ELECTRONIC THERMAL PRESSURE AND THE ELECTRONIC GRÜNEISEN PARAMETER

STATEMENT

A metal of volume V holds N conduction electrons at temperature T. Let g(ε,V) be the number of one-electron states per unit energy in the whole body, both spins counted, and let g_F = g(E_F,V) be its value at the zero-temperature Fermi energy E_F(V). To leading order in T, the electrons add to the free energy, the energy and the pressure

F_el = −(π²/6) g_F (kT)²
E_el = +(π²/6) g_F (kT)²
P_el = γ_e E_el / V

with the electronic Grüneisen parameter

γ_e = d ln g_F / d ln V, taken at fixed N.

The electrons' share of the volume expansivity is

α_el = γ_e C_el / (K V), with C_el = (π²/3) g_F k² T,

which is linear in T. For free electrons γ_e = 2/3.

CONVENTIONS

k is the Boltzmann constant. The subscript "el" marks the difference between the value at T and the value at T = 0 for the same V and N. C_el is the heat capacity of the whole body at constant volume. K = −V(∂P/∂V)_T is the isothermal bulk modulus of the whole crystal, electrons and lattice together. The expansivity is α = (1/V)(∂V/∂T)_P, and pressure is positive in compression.

The derivative in γ_e follows the Fermi energy as the volume changes. Let n(ε,V) be the number of states below ε, so that ∂n/∂ε = g. Differentiating n(E_F,V) = N at fixed N gives

dE_F/dV = −(∂n/∂V)_ε / g_F,

and therefore

γ_e = (V/g_F) [ (∂g/∂V)_ε + (∂g/∂ε)_V dE_F/dV ], evaluated at ε = E_F.

FIRST DERIVATION: FREE ENERGY OF A SMOOTH BAND

Step 1. The grand potential. For independent electrons with chemical potential μ,

Ω(T,V,μ) = −kT ∫ g(ε,V) ln[1 + exp((μ−ε)/kT)] dε.

Let f = 1/[exp((ε−μ)/kT) + 1] be the Fermi function, and let m(ε,V) be the integral of n from below the band up to ε. Then ∂m/∂ε = n and ∂²m/∂ε² = g. The derivative of −kT ln[1 + exp((μ−ε)/kT)] with respect to ε is f. Two integrations by parts give

Ω = −∫ n f dε = −∫ m (−∂f/∂ε) dε.

The boundary terms vanish, because n and m are zero below the band and f decays exponentially above μ.

Step 2. Expansion about μ. With u = (ε−μ)/kT the weight is

(−∂f/∂ε) dε = du / [4 cosh²(u/2)].

It is even in u and has unit area. Its second moment follows from one integration by parts and a geometric series:

∫ u² du / [4 cosh²(u/2)] = 4 ∫₀^∞ u du/(e^u + 1) = 4 (1 − 1/4 + 1/9 − …) = 4 · π²/12 = π²/3.

The Taylor series of m about μ is

m(μ + kTu) = m(μ) + n(μ) kT u + ½ g(μ) (kT)² u² + … .

Odd powers of u average to zero. Hence

Ω = −m(μ) − (π²/6) g(μ) (kT)² + O(T⁴).

Step 3. From fixed μ to fixed N. The free energy is F = Ω + μN, with μ chosen so that −∂Ω/∂μ = N. Written out, this condition reads

n(μ) + (π²/6) g′(μ) (kT)² + O(T⁴) = N,

where g′ = ∂g/∂ε. Since n(E_F) = N,

μ − E_F = −(π²/6) (g′/g) (kT)² + O(T⁴).

The function Φ(μ) = Ω(T,V,μ) + μN has zero slope at the equilibrium μ. Replacing that μ by E_F changes Φ by an amount of order (μ − E_F)², which is O(T⁴). Therefore

F = [E_F N − m(E_F)] − (π²/6) g_F (kT)² + O(T⁴).

Integrating ∫ ε g dε by parts up to E_F shows that the bracket is the band energy at T = 0. The remainder is F_el, as stated. The shift of the chemical potential has dropped out at this order, whatever the slope g′.

Step 4. Entropy, energy and pressure. Write F_el = −A(V) T² with A = (π²/6) g_F k². Then

S_el = −∂F_el/∂T = 2AT
E_el = F_el + T S_el = A T²
C_el = ∂E_el/∂T = 2AT.

At this order S_el and C_el are equal. The pressure is

P_el = −(∂F_el/∂V)_T = T² dA/dV = (A T²/V) d ln g_F/d ln V = γ_e E_el/V.

Step 5. Expansivity. The Maxwell relation (∂V/∂T)_P = −(∂S/∂P)_T, together with (∂V/∂P)_T = −V/K, gives

α = (1/K) (∂S/∂V)_T.

The entropy is a sum of electronic and lattice parts, so α is a sum as well. The electronic part is

α_el = (1/K) dS_el/dV = γ_e S_el/(K V) = γ_e C_el/(K V).

At fixed V, with K replaced by its zero-temperature limit, this is linear in T.

SECOND DERIVATION: COUNTING EXCITATIONS ON A LADDER OF LEVELS

Step 1. The ladder. Let the levels that thermal excitation can reach be equally spaced,

ε_j = ε_0(V) + j δ(V), j = 0, 1, 2, …,

with one electron at most in each level, states of opposite spin being counted as separate levels. The density of states is g_F = 1/δ. At T = 0 the lowest L levels of the ladder are filled. Deeper electrons stay where they are and contribute to the ground-state energy E_0(V). The number of electrons is fixed throughout, and no chemical potential is introduced.

Step 2. All excited states. Number the ladder electrons from the top downwards. In an excited state electron i stands λ_i steps above its place in the ground state. Since no two electrons share a level, the order can be kept, and

λ_1 ≥ λ_2 ≥ … ≥ λ_L ≥ 0.

Define k_n = λ_n − λ_(n+1), with λ_(L+1) = 0. The k_n are non-negative integers, free of any further condition, and they determine the state. The total number of steps is

M = Σ λ_n = Σ n k_n, with n from 1 to L.

The excitation energy is Mδ. It has the form of the energy of L independent oscillators with quanta δ, 2δ, …, Lδ. The partition function for excitations is therefore

Z = Π 1/(1 − e^(−nx)), with n from 1 to L and x = δ/kT.

Step 3. Energy and free energy. The mean energy of these oscillators is

E_el = δ⟨M⟩ = Σ nδ/(e^(nx) − 1).

The function u/(e^u − 1) decreases with u. The sum of x·(nx)/(e^(nx) − 1) over all n ≥ 1 therefore lies between the integrals of the function from x to ∞ and from 0 to ∞. When δ is much smaller than kT and the ladder depth Lδ is much larger than kT, the sum tends to

∫₀^∞ u du/(e^u − 1) = Σ 1/n² = π²/6.

It follows that

E_el = (π²/6) (kT)²/δ = (π²/6) g_F (kT)².

The same bounds apply to ln Z, because −ln(1 − e^(−u)) is also decreasing and integrable:

ln Z = (1/x) ∫₀^∞ [−ln(1 − e^(−u))] du = π²/(6x),

so that F_el = −kT ln Z = −(π²/6) g_F (kT)².

As a numerical instance take δ/kT = 0.01 and L = 4000. The sum for ⟨M⟩ is 16399, and the limiting formula π²/(6x²) gives 16449.

Step 4. Pressure as a mean force. A state with energy E_i(V) and probability p_i contributes −p_i dE_i/dV to the pressure. This follows from differentiating −kT ln Σ exp(−E_i/kT) with respect to V at fixed T. Here E_i = E_0(V) + M_i δ(V), and the integers M_i do not change with volume. Subtracting the ground-state part leaves

P_el = −⟨M⟩ dδ/dV = −(E_el/V) d ln δ/d ln V.

Since g_F = 1/δ, the last factor with its sign is γ_e, and P_el = γ_e E_el/V. For the ladder this relation holds at every temperature, because neither the value of ⟨M⟩ nor the quadratic law for E_el entered.

Step 5. Expansivity as a balance of forces. Let the total pressure be P = P_0(V) + P_el(T,V) + P_lat(T,V), with P_lat the thermal pressure of the lattice. If T rises by dT at fixed P,

0 = −(K/V) dV + [γ_e C_el/V + (∂P_lat/∂T)_V] dT.

Dividing by K dT gives α as a sum of two terms. The electronic one is γ_e C_el/(K V). The quadratic energy of Step 3 gives C_el = (π²/3) g_F k² T, so this term is linear in T when K and V are held at their zero-temperature values.

WHAT EACH ROUTE ASSUMES

Both routes assume independent electrons in levels that depend on volume but neither on temperature nor on occupation. Both keep N fixed, describe the deformation by volume alone, and take the free energy as a sum of electronic and lattice parts.

The first route assumes in addition:
• a body large enough for F = Ω + μN and for a continuous g;
• a density of states that is smooth in ε and V near E_F and grows no faster than a power of ε far from it;
• a temperature low enough for terms of order T⁴ to be dropped.
It allows any slope of g at the Fermi energy.

The second route assumes in addition:
• equally spaced levels over the range of thermal excitation, so that g has no slope there;
• a spacing that changes with volume while the numbering of the levels stays the same;
• δ much smaller than kT and Lδ much larger than kT, for the quadratic law.
It needs neither the Fermi function nor the moments of its derivative.

FREE ELECTRONS AND BANDS OF FIXED SHAPE

For free electrons n(ε,V) is proportional to V ε^(3/2). Hence g_F = 3N/(2E_F), and at fixed N the Fermi energy varies as V^(−2/3). Therefore g_F varies as V^(2/3), and γ_e = 2/3.

The derivative at fixed energy has a different value. Since g is proportional to V ε^(1/2), its logarithmic derivative at fixed ε is 1. The fall of E_F on expansion contributes (1/2)(−2/3) = −1/3, and the sum is again 2/3.

The free-electron case belongs to a wider class. Let all levels, measured from a reference energy ε_c(V), scale with one width W(V) that varies as V^(−w). At fixed N the reference energy enters the ground-state energy alone, and on dimensional grounds

F_el = W φ(kT/W)

with a function φ that does not depend on V otherwise. Put τ = kT/W. Then

E_el = F_el − T ∂F_el/∂T = W(φ − τφ′)
P_el = −(dW/dV)(φ − τφ′) = w E_el/V.

Thus γ_e = w, and P_el = γ_e E_el/V holds for such a band at every temperature. Free electrons have w = 2/3.

A CASE WHERE THE PATH OF THE DERIVATIVE MATTERS

Consider a model band with g = 1 + vε for ε > 0 and g = 0 below, where energy is counted in a unit ε₁ and v is the volume in a unit V₁. The Fermi energy obeys E_F + vE_F²/2 = N. At fixed N and v = 1,

dg_F/dv = E_F − E_F²/[2(1 + E_F)],

whereas the derivative at fixed energy is E_F. Take μ = 1 and kT = 0.02, both in units of ε₁. The pressure follows from

P = −(∂Ω/∂v)_μ = kT ∫₀^∞ ε ln[1 + exp((μ−ε)/kT)] dε,

and its value at T = 0 for the same N is E_F³/6. In units of ε₁/V₁:

P_el by numerical integration: 4.934 × 10⁻⁴
(π²/6)(kT)² times the derivative at fixed N: 4.936 × 10⁻⁴
(π²/6)(kT)² times the derivative at fixed energy: 6.582 × 10⁻⁴

The integration agrees with the derivative at fixed N and rules out the other.

CONSEQUENCES FOR THE EQUATION OF STATE

Sign. E_el is positive, so P_el has the sign of γ_e. If g_F grows on expansion, hot electrons push the crystal apart. If g_F falls on expansion, they pull it together, and α_el is negative.

Stiffness. Let γ_e be constant over the range of volume considered. Then g_F varies as V^(γ_e), and P_el varies as V^(γ_e − 1) at fixed T. The electronic thermal part of the bulk modulus is

K_el = −V(∂P_el/∂V)_T = (1 − γ_e) P_el.

For free electrons this is P_el/3. For γ_e > 1 it is negative, so the thermal pressure grows as the metal expands.

Change of volume. At fixed external pressure, with K and V held at their zero-temperature values, integration of α_el from 0 to T gives

ΔV/V = α_el T/2 = P_el/K.

WORKED EXAMPLE: A MODEL WIRING METAL

The following numbers belong to a model metal for an interconnect line. Its parameters are assumed:
• density of states at the Fermi energy: 1.2 per eV and atom, both spins counted
• volume per atom: 0.014 nm³
• bulk modulus: 200 GPa
• band of fixed shape with w = 1.5, hence γ_e = 1.5
• Debye temperature: Θ = 400 K
• lattice Grüneisen parameter: γ_D = 2

The density of states is taken as constant over several kT about E_F. P_el is the pressure that the electrons add when the volume is held fixed, and α_el is their share of the expansivity when the metal is free to expand.

At 4 K: E_el = 2.35 × 10⁻⁴ meV per atom, P_el = 0.00403 MPa, α_el = 1.01 × 10⁻⁸ K⁻¹.
At 77 K: E_el = 0.0869 meV per atom, P_el = 1.49 MPa, α_el = 1.94 × 10⁻⁷ K⁻¹.
At 300 K: E_el = 1.32 meV per atom, P_el = 22.6 MPa, α_el = 7.55 × 10⁻⁷ K⁻¹.

The energy and the pressure grow as T², the expansivity as T.

The lattice share at low temperature follows from the Debye law. For T much smaller than Θ the lattice heat capacity per atom is (12π⁴/5) k (T/Θ)³. If all lattice frequencies vary as V^(−γ_D), the lattice expansivity is α_lat = γ_D C_lat/(K V). Equating it to α_el cancels K and V:

γ_e (π²/3) g_a k² T = γ_D (12π⁴/5) k (T/Θ)³,

where g_a is the density of states per atom. The temperature at which the two shares are equal is

T* = Θ [5 γ_e g_a kΘ / (36π² γ_D)]^(1/2).

For the model metal T* = 8.36 K. Below T* the electronic share is the larger one, because α_el/α_lat = (T*/T)². At 4 K the lattice contributes 2.31 × 10⁻⁹ K⁻¹, and the electrons contribute 4.37 times as much.

The expansivity shares α_el and α_lat of the model metal are plotted against temperature on logarithmic axes, the lattice share from the low-temperature Debye law. Held fixed are g_a = 1.2 per eV and atom, the volume per atom of 0.014 nm³, K = 200 GPa, γ_e = 1.5, Θ = 400 K and γ_D = 2. The steeper lattice line, which rises as T³, crosses the electronic line, which rises as T, at T* = 8.36 K.

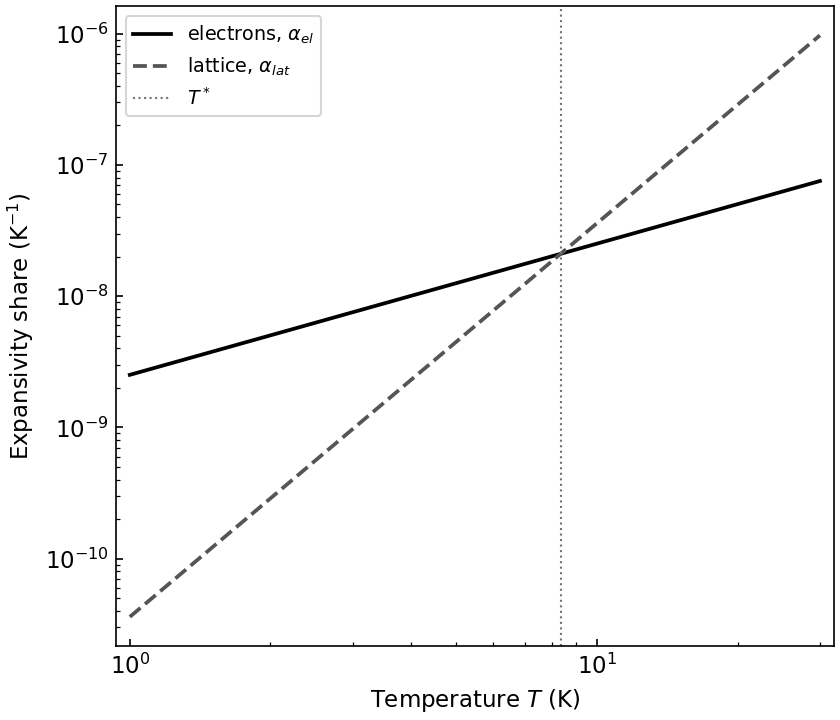

